\section{One pressure scale for the pad contact}

A copper film is pressed against the summits of a freshly conditioned pad. Let $P$ be the load per nominal area and $q>0$ the local pressure at a point of real contact. The density $f(q)$ is weighted by area and normalised to one on the real contact area $A$; the nominal area is $A_0$. The result to be derived and delimited is
\begin{equation}
f(q)=\frac{2q}{Q^2}\,e^{-q^2/Q^2},\qquad
\text{fraction of }A\text{ above }q:\quad S(q)=e^{-q^2/Q^2}.
\end{equation}
Two contact theories give this Rayleigh law, each with its own expression for $Q$.

Both treat a smooth flat film against a rough pad, with linear elasticity, small slopes, no friction and no adhesion. The contact modulus $E^*$ is defined by
\begin{equation}
\frac1{E^*}=\frac{1-\nu_p^2}{E_p}+\frac{1}{E'_{\mathrm{Cu}}},
\end{equation}
where $E_p$ and $\nu_p$ are the pad's Young modulus and Poisson ratio, and $E'_{\mathrm{Cu}}$ is the plane-strain modulus of copper.

\textbf{Asperity model (Greenwood--Williamson).} There are $\eta$ summits per area, all of radius $R$. Their heights $z\ge0$ have density $e^{-z/s}/s$. Each summit deforms independently by Hertz's law, which requires $s\ll R$ and a small contact fraction.

\textbf{Persson's theory.} The roughness enters through the rms slope $g$, with $g^2=\langle|\nabla h|^2\rangle$ including both in-plane directions.

\subsection{Dimensional analysis}

The asperity model has the six quantities $q,P,E^*,s,R,\eta$ and two independent dimensions, pressure and length. Four groups follow: $q/E^*$, $P/E^*$, $s/R$ and $\eta R^2$. Persson's theory has $q,P,E^*,g$, hence the three groups $q/E^*$, $P/E^*$ and $g$. The derivations below reduce each set to two groups, a scaled local pressure $u=q/Q$ and a scaled load.

\section{The asperity route}

A summit compressed by $\delta$ has contact radius $a=\sqrt{R\delta}$ and pressure $p_0\sqrt{1-r^2/a^2}$, with $p_0=(2E^*/\pi)\sqrt{\delta/R}$. The pressure exceeds $q$ on the area
\begin{equation}
\pi a^2\left(1-\frac{q^2}{p_0^2}\right)=\pi R(\delta-\delta_q),\qquad
\delta_q=\frac{\pi^2Rq^2}{4E^{*2}},
\end{equation}
if $\delta>\delta_q$, and nowhere otherwise. Let the film lie at height $d\ge0$. Among touching summits, $\delta=z-d$ again has density $e^{-\delta/s}/s$, so the mean area above $q$ per touching summit is
\begin{equation}
\int_{\delta_q}^{\infty}\pi R(\delta-\delta_q)\frac{e^{-\delta/s}}{s}\,d\delta
=\pi Rs\,e^{-\delta_q/s}.
\end{equation}
Division by its value at $q=0$ gives $S=e^{-q^2/Q^2}$ with
\begin{equation}
Q=\frac{2E^*}{\pi}\sqrt{\frac sR}.
\end{equation}

The number of touching summits per area is $\eta e^{-d/s}$. With the Hertz force $\frac43E^*\sqrt R\,\delta^{3/2}$, averaging gives
\begin{equation}
P=P_1e^{-d/s},\qquad P_1=\sqrt\pi\,\eta E^*R^{1/2}s^{3/2},\qquad
\frac{A}{A_0}=\pi\eta Rs\,e^{-d/s}=\frac{2P}{\sqrt\pi\,Q}.
\end{equation}
Within this model the shape of $f$ does not depend on load for $P\le P_1$: a higher load adds contacts and leaves their statistics unchanged.

\section{The Persson route}

A pressure $p(\mathbf x)$ displaces the surface by $\int p(\mathbf x')/(\pi E^*|\mathbf x-\mathbf x'|)\,d^2x'$. For a cosine pressure of wavenumber $k$ and amplitude $p_k$, the displacement amplitude is
\begin{equation}
w_k=\frac{2p_k}{E^*}\lim_{\gamma\to0^+}\int_0^\infty J_0(kr)e^{-\gamma r}dr
=\frac{2p_k}{E^*}\lim_{\gamma\to0^+}\frac1{\sqrt{k^2+\gamma^2}}=\frac{2p_k}{E^*k}.
\end{equation}
Complete contact therefore needs $p_k=E^*kw_k/2$. Summing the mean squares over all waves gives the pressure variance $v=E^{*2}g^2/4$.

Persson's theory adds the roughness wave by wave. Its premise is that the density $F$ per nominal area then spreads as in complete contact, with $F=0$ at $q=0$:
\begin{equation}
\frac{\partial F}{\partial v}=\frac12\frac{\partial^2F}{\partial q^2},\qquad
F\to\delta(q-P)\ \text{as}\ v\to0.
\end{equation}
Subtracting an image source at $-P$ satisfies the boundary condition:
\begin{equation}
F=\frac{e^{-(q-P)^2/(2v)}-e^{-(q+P)^2/(2v)}}{\sqrt{2\pi v}}.
\end{equation}
Set $Q^2=2v=E^{*2}g^2/2$ and $\varepsilon=P/Q$. Integration over $q>0$ gives $A/A_0=\operatorname{erf}\varepsilon$, so that on the contact area
\begin{equation}
Qf=\frac{2}{\sqrt\pi\,\operatorname{erf}\varepsilon}\,e^{-u^2-\varepsilon^2}\sinh(2u\varepsilon).
\end{equation}
For $\varepsilon\to0$ at fixed $u$ this becomes $2ue^{-u^2}$, the Rayleigh law. The contact fraction becomes $2P/(\sqrt\pi Q)$, which is also the asperity result. The two scales coincide if
\begin{equation}
g=\frac{2\sqrt2}{\pi}\sqrt{\frac sR}.
\end{equation}
This condition matches the two models; the premises of neither one imply it.

\section{Small and large local pressure}

Under the Rayleigh law,
\begin{equation}
Qf=2u\,(1-u^2+\dots)\quad(u\ll1).
\end{equation}
The linear start has a geometric origin in the asperity model. Each contact with $\delta>\delta_q$ carries pressure below $q$ on an outer ring of area $\pi R\delta_q$, whatever its size. In Persson's theory the linear start comes from the zero of $F$ at $q=0$.

For $u\gg1$, the mean excess over a threshold $q$, among points above it, is
\begin{equation}
\frac{1}{S(q)}\int_q^\infty S(q')\,dq'=\frac{Q^2}{2q}\left(1-\frac{Q^2}{2q^2}+\dots\right).
\end{equation}
The linear rise and the Gaussian fall meet at the maximum of $f$, at $q=Q/\sqrt2$.

\section{Small and large load}

\subsection{Persson's theory}

Expanding the numerator and $\operatorname{erf}\varepsilon$ to relative order $\varepsilon^2$ gives
\begin{equation}
Qf=2ue^{-u^2}\left[1+\tfrac23\varepsilon^2(u^2-1)+\dots\right],\qquad
\langle q\rangle=\frac{\sqrt\pi}{2}Q\left(1+\frac{\varepsilon^2}{3}+\dots\right).
\end{equation}
A higher load raises the fraction of $A$ that lies above $q=Q$. The expansion of the hyperbolic sine also needs $2u\varepsilon\ll1$. At small $\varepsilon$ the far tail therefore departs from the Rayleigh form around $q=Q^2/(2P)$.

For $\varepsilon\gg1$ the image term is small near $q=P$, and $f$ tends to a Gaussian of mean $P$ and variance $Q^2/2$. The contact fraction is
\begin{equation}
\frac{A}{A_0}=1-\frac{e^{-\varepsilon^2}}{\sqrt\pi\,\varepsilon}\left(1+O(\varepsilon^{-2})\right).
\end{equation}
A natural crossover load is where the light-load line $2P/(\sqrt\pi Q)$ reaches one:
\begin{equation}
P_c=\frac{\sqrt\pi}{2}Q.
\end{equation}
This equals the light-load mean pressure on the real contact.

\subsection{Asperity model}

At $P=P_1$ the film reaches the lowest summits. Beyond that, write $d=-ts$ with $t>0$. Every summit now has a compression of at least $ts$, and the same area average gives
\begin{equation}
Qf=\frac{2u}{1+t}\times
\begin{cases}1,&u^2<t,\\ e^{t-u^2},&u^2>t,\end{cases}
\qquad
\frac{P}{P_1}=\frac{4}{3\sqrt\pi}\int_0^\infty(t+x)^{3/2}e^{-x}dx.
\end{equation}
Just above the crossover, $P/P_1=1+t+O(t^2)$. The tail $u^2>t$ is the Rayleigh density times $e^t/(1+t)=1+t^2/2+\dots$, so its first correction is quadratic in $P/P_1-1$. For large $t$,
\begin{equation}
\frac{P}{P_1}=\frac{4t^{3/2}}{3\sqrt\pi}\left(1+\frac{3}{2t}+\dots\right),\qquad
Qf=\frac{2u}{t}\left(1-\frac1t+\dots\right)\quad(u^2<t).
\end{equation}
The area fraction in the tail $u^2>t$ is $1/(1+t)$. The limit is the density of a single Hertz contact, a straight line that ends at $q=Q\sqrt t$. Persson's limit is a Gaussian, so the agreement of the two theories does not extend to heavy load.

The asperity density rises in a straight line to a sharp peak at $u=2$, whereas Persson's density forms a rounded, nearly symmetric peak around the same pressure. The curves show $Qf$ against $u$ at fixed $t=4$ in the asperity model and fixed $\varepsilon=2$ in Persson's theory, together with the Rayleigh law that both share at light load.

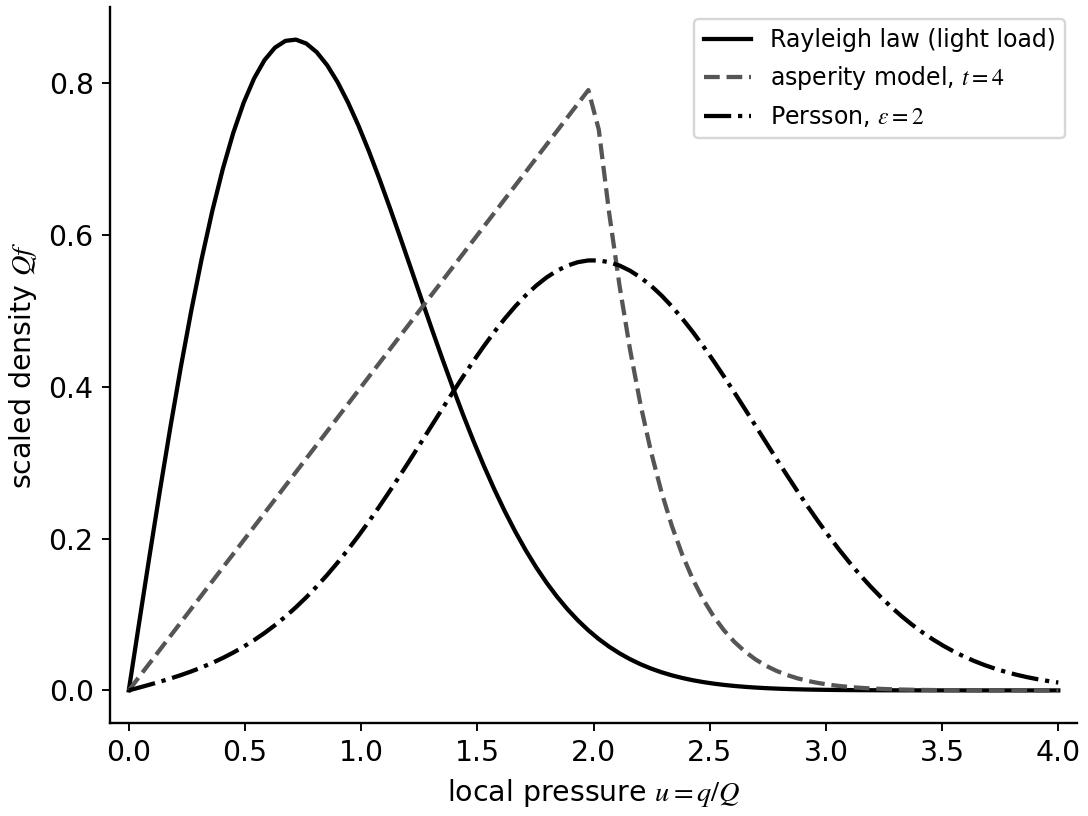

With $g$ set by the matching condition, the two crossovers are related by
\begin{equation}
\frac{P_1}{P_c}=\pi\eta Rs.
\end{equation}
The small contact fraction assumed for independent summits thus places $P_1$ below $P_c$.

\section{Regimes of the other parameters}

At fixed $P$, the parameters affect $f$ only through $Q$ and the scaled load. Since $P_1\propto\eta E^*R^{1/2}s^{3/2}$, as long as the premises of the asperity model hold, large $\eta$, $E^*$, $R$ or $s$ leads to the Rayleigh regime, and small values lead towards the single-contact limit. The corrections are those above, with $t$ fixed by $P/P_1$. If one parameter is varied and the others are held, $P=P_1$ is reached at
\begin{equation}
\eta_1=\eta\frac P{P_1},\quad E_1^*=E^*\frac P{P_1},\quad
s_1=s\left(\frac P{P_1}\right)^{2/3},\quad R_1=R\left(\frac P{P_1}\right)^2 .
\end{equation}
In Persson's theory $\varepsilon=\sqrt2P/(E^*g)$. Large $E^*$ or $g$ gives the Rayleigh law with correction $\varepsilon^2$, and small values give the Gaussian. The crossover slope is $g_c=gP/P_c$.

\section{Numbers for a copper film and a model pad}

The load is $P=$ 20 kPa. The pad is a model with assumed values $E_p=$ 0.3 GPa, $\nu_p=$ 0.3, $s=$ 2 $\mu$m, $R=$ 50 $\mu$m and $\eta=$ 200 mm$^{-2}$. Its slope $g$ is set by the matching condition.

Copper is treated as an isotropic half-space with Voigt-averaged moduli,
\begin{equation}
\kappa=C_{12}+\frac{C_{11}-C_{12}}{3},\quad G=\frac{C_{11}-C_{12}}{5}+\frac{3}{5}\,C_{44},\quad
E'_{\mathrm{Cu}}=\frac{4G(3\kappa+G)}{3\kappa+4G}.
\end{equation}
The compiled room-temperature values $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa (Blaschke) give $E'_{\mathrm{Cu}}=$ 162 GPa. Copper's compliance lowers $E^*$ by 0.20\% relative to a rigid film. The pad therefore sets the pressure scale in this model.

\begin{center}
\begin{tabular}{ll}
Quantity & Model value\\ \hline
Contact modulus $E^*$ & 0.329 GPa\\
Pressure scale $Q$ & 41.9 MPa\\
Matched rms slope $g$ & 0.180\\
Mean contact pressure $\sqrt\pi Q/2$ & 37.1 MPa\\
Pressure exceeded on 1\% of $A$ & 89.9 MPa\\
Contact fraction $A/A_0$ & 0.0539\%\\
Touching summits $\eta P/P_1$ & 1.71 mm$^{-2}$\\
Asperity crossover $P_1$ & 2.33 MPa\\
Persson correction $\varepsilon^2/3$ to $\langle q\rangle$ & 7.60 × 10⁻⁸
\end{tabular}
\end{center}

The load lies below $P_1$, and $P_1$ lies below $P_c$, so both models are on their light-load side. The parameter crossovers at this load are as follows.

\begin{center}
\begin{tabular}{lll}
Varied parameter & Crossover & Value\\ \hline
Summit density & $\eta_1$ & 1.71 mm$^{-2}$\\
Contact modulus & $E^*_1$ & 2.82 MPa\\
Height scale & $s_1$ & 83.8 nm\\
Summit radius & $R_1$ & 3.68 nm\\
Rms slope (Persson) & $g_c$ & 9.70 × 10⁻⁵
\end{tabular}
\end{center}

The value $R_1$ is smaller than $s$ and violates the premise $s\ll R$. Reducing $R$ alone thus leaves the Hertz model before it reaches this crossover.

\subsection{Consequence for removal}

Suppose that the local removal rate is $k_mq^m$ in contact, with $m>0$, and zero elsewhere. The Rayleigh moments $\langle q^m\rangle=Q^m\Gamma(1+m/2)$ and the contact fraction give the mean rate
\begin{equation}
\dot h=k_m\frac{A}{A_0}\langle q^m\rangle
=\frac{2k_m}{\sqrt\pi}\,\Gamma\!\left(1+\frac m2\right)P\,Q^{m-1}.
\end{equation}
The rate is proportional to $P$ for every such $m$. For $m=1$ it reduces to $k_1P$, and the pad texture drops out. For an assumed $m=$ 0.5, halving $s$ at fixed $R$, $E^*$, $k_m$ and $P$ multiplies the mean rate by $2^{(1-m)/2}=$ 1.19. In this light-load regime, texture changes the rate through $Q$ when the local law is nonlinear.